# Two competing paths and an exponential telegraph amplitude

## What I want to show

The cell is a model NOR transistor with a gate length of 90 nm and an assumed width of 1000 nm. I divide the width into parallel source-drain paths with an assumed pitch of 10 nm, which gives $N=$ 100 paths. My premises are:

- Path $i$ conducts once the gate voltage exceeds its local threshold $V_i$. The $V_i$ are independent and identically distributed.
- The cell threshold is the lowest $V_i$.
- A trap sits on that lowest path. When filled, it blocks the path completely and leaves the others unchanged.

Write $V_{(1)}<V_{(2)}$ for the two lowest thresholds. Capture moves the cell threshold from $V_{(1)}$ to $V_{(2)}$, so the telegraph amplitude is the gap

$$D=V_{(2)}-V_{(1)}.$$

The general statement concerns Gaussian thresholds with standard deviation $s$. For large $N$, $D$ follows an exponential law of mean

$$\lambda=\frac{s}{\ell},\qquad \ell=\sqrt{2\ln N}.$$

I look for the smallest model in which the exponential law holds without a limit.

## The model: two paths with an exponential tail

One path has no competitor, so two is the minimum. For their density I take the tangent to the logarithm of the Gaussian at the depth $-s\ell$, measured from the mean threshold:

$$\ln f(-s\ell+u)=\text{const}+\frac{\ell}{s}\,u-\frac{u^2}{2s^2}.$$

Dropping the quadratic term leaves $f\propto e^{u/\lambda}$ with $\lambda=s/\ell$. At $u=\lambda$ the dropped term has magnitude $1/(2\ell^2)=1/(4\ln N)$, which is 0.0543 for this cell and tends to zero as $N$ grows.

To normalise the density I end it at an upper edge $V_0$. Each path then has a depth $x=V_0-V\ge 0$ with density $e^{-x/\lambda}/\lambda$. The number $N$ of the wide cell enters the two-path model through $\lambda$.

## Closed solution

Let $y$ be the smaller depth and $y+D$ the larger. Either path can be the deeper one, which gives a factor 2 in the joint density:

$$p(y,D)=\frac{2}{\lambda^2}\,e^{-y/\lambda}e^{-(y+D)/\lambda}
=\left(\frac{2}{\lambda}e^{-2y/\lambda}\right)\left(\frac{1}{\lambda}e^{-D/\lambda}\right).$$

The density factorises, and I read off three things:

1. The amplitude is exponential, $P(D>d)=e^{-d/\lambda}$, with mean $\lambda$.
2. It is independent of $y$, hence of the threshold $V_{(2)}$ that the cell has while the trap is filled.
3. The edge $V_0$ drops out of the amplitude.

The mean depths are $\lambda/2$ for the shallower path and $3\lambda/2$ for the deeper one. Their difference is again $\lambda$.

More paths with the same tail change nothing in the law of $D$. For $n$ such paths, the deepest one must lie at some $x>d$ and the other $n-1$ must have depths below $x-d$. With $t=(x-d)/\lambda$,

$$P(D>d)=n\,e^{-d/\lambda}\int_0^\infty e^{-t}(1-e^{-t})^{n-1}\,dt=e^{-d/\lambda}.$$

So two paths suffice for the gap law of this density.

If I drop the premise about the trap position and place the trap on either of the two paths with equal probability, half the traps give zero shift. The mean shift is then $\lambda/2$.

## Numbers for the two-path model

With an assumed $s=$ 100 mV, the mean amplitude is $\lambda=$ 33.0 mV. The probability of an amplitude above 50 mV is 0.219, and above 200 mV it is 0.00231.

## Why many Gaussian paths approach the same law

Let $F(v)=\Phi(v/s)$ be the Gaussian distribution function, with the mean threshold as zero. I fix the second-lowest threshold at $v$. The one path below it then has the distribution $F$ truncated at $v$, so

$$P(D>d\mid V_{(2)}=v)=\frac{F(v-d)}{F(v)}.$$

For the exponential tail this ratio is $e^{-d/\lambda}$ at every $v$ below the edge, which is the independence found above. For the Gaussian I need to know where $v$ lies.

The tail form $\Phi(-b)\simeq e^{-b^2/2}/(b\sqrt{2\pi})$ for large $b$ gives the expected number of paths below $-cs\ell$, with $c>0$ fixed:

$$N\Phi(-c\ell)\simeq\frac{N^{1-c^2}}{2c\sqrt{\pi\ln N}}.$$

This tends to zero for $c>1$ and to infinity for $c<1$. The number of such paths is binomial, so $V_{(2)}/(s\ell)\to-1$ in probability.

Now I set $v=-s\beta$ with $\beta/\ell\to1$, and $d=\delta\lambda=\delta s/\ell$ with $\delta$ fixed. The same tail form gives

$$\frac{\Phi(-\beta-\delta/\ell)}{\Phi(-\beta)}\simeq
\frac{\beta}{\beta+\delta/\ell}\,
\exp\!\left(-\frac{\beta\delta}{\ell}-\frac{\delta^2}{2\ell^2}\right)\to e^{-\delta}.$$

The conditional probabilities are bounded by one, so averaging over $v$ keeps the limit. Hence $D/\lambda$ tends in distribution to an exponential variable of mean one. This is the general statement, and the two-path model has the same law at once.

## Comparison at finite N

For the Gaussian mean gap I use that $V_{(1)}\le v<V_{(2)}$ holds when one path lies below $v$ and the other $N-1$ lie above it. Integrating that probability over $v$ gives

$$\langle D\rangle=N\int_{-\infty}^{\infty}F(v)\,[1-F(v)]^{N-1}\,dv.$$

| Gaussian paths $N$ | $s/\sqrt{2\ln N}$ (mV) | $\langle D\rangle$ from the integral (mV) | ratio of the two |
|---|---|---|---|
| 2 | 84.9 | 113 | 0.753 |
| 10 | 46.6 | 53.7 | 0.867 |
| 100 | 33.0 | 35.9 | 0.917 |
| 10000 | 23.3 | 24.6 | 0.947 |

In these four rows the asymptotic value lies below the Gaussian mean, and the ratio rises with $N$.

The first row shows why I did not keep two Gaussian paths as the model. Their difference has standard deviation $\sqrt2\,s$, so

$$P(D>d)=\operatorname{erfc}\!\left(\frac{d}{2s}\right),\qquad
\langle D\rangle=\frac{2s}{\sqrt\pi},\qquad \langle D^2\rangle=2s^2.$$

This gives $\langle D^2\rangle/\langle D\rangle^2=\pi/2$, whereas an exponential law gives 2. Two Gaussian paths therefore have the wrong shape as well as a different mean.

For the shape at $N=$ 100 I evaluate the Gaussian probability

$$P(D>d)=N\int_{-\infty}^{\infty}F'(v)\,[1-F(v+d)]^{N-1}\,dv$$

and set it beside the two-path result:

| amplitude above | two-path model | Gaussian paths |
|---|---|---|
| 50 mV | 0.219 | 0.257 |
| 200 mV | 0.00231 | 0.00123 |

At the smaller amplitude the Gaussian cell has the larger probability; at the larger amplitude it has the smaller one. The curvature term $-u^2/(2s^2)$, which the tangent dropped, makes the Gaussian density fall faster than the exponential towards lower thresholds below the tangent point.

The Gaussian curve starts out above the straight line of the two-path model and bends below it between 50 mV and 200 mV. Plotted is $P(D>d)$ on a logarithmic scale against the amplitude $d$, with $s=$ 100 mV and $N=$ 100 held fixed; $N$ enters the two-path model through $\lambda$.

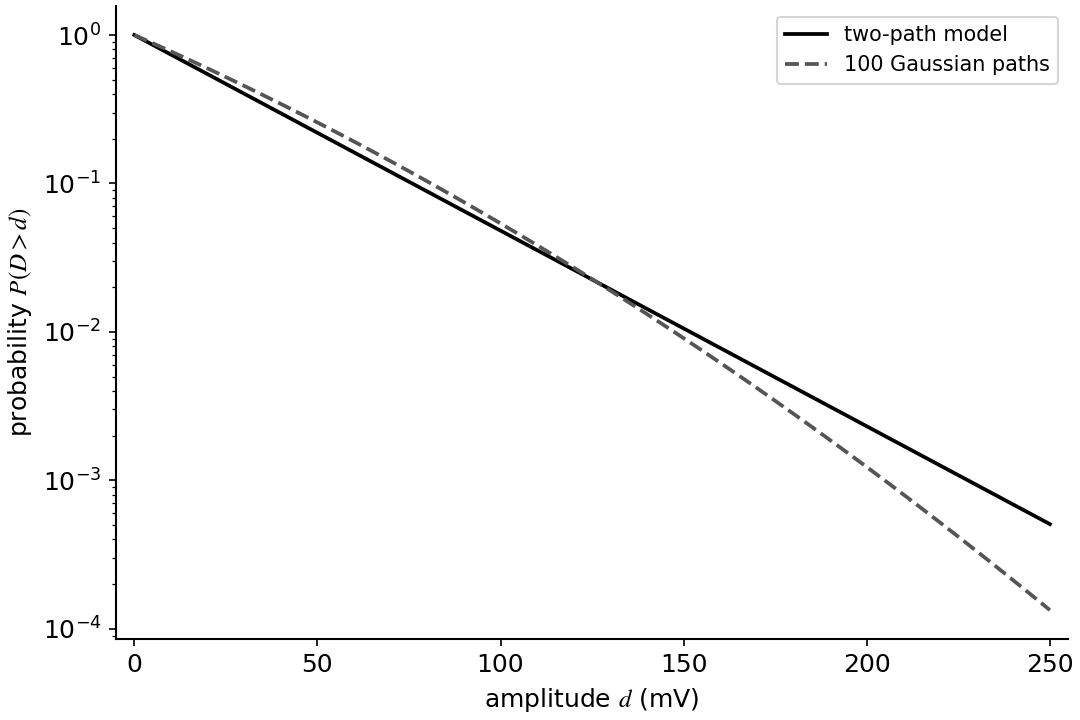

## What I keep

Two paths with an exponential lower tail give $P(D>d)=e^{-d/\lambda}$ in closed form. Gaussian paths reach this law as $N\to\infty$, because their tail near the lowest thresholds becomes exponential on the scale $\lambda=s/\sqrt{2\ln N}$. The logarithm also sets the width dependence: at fixed $s$ and pitch, squaring $N$ reduces $\lambda$ by the factor $\sqrt2$.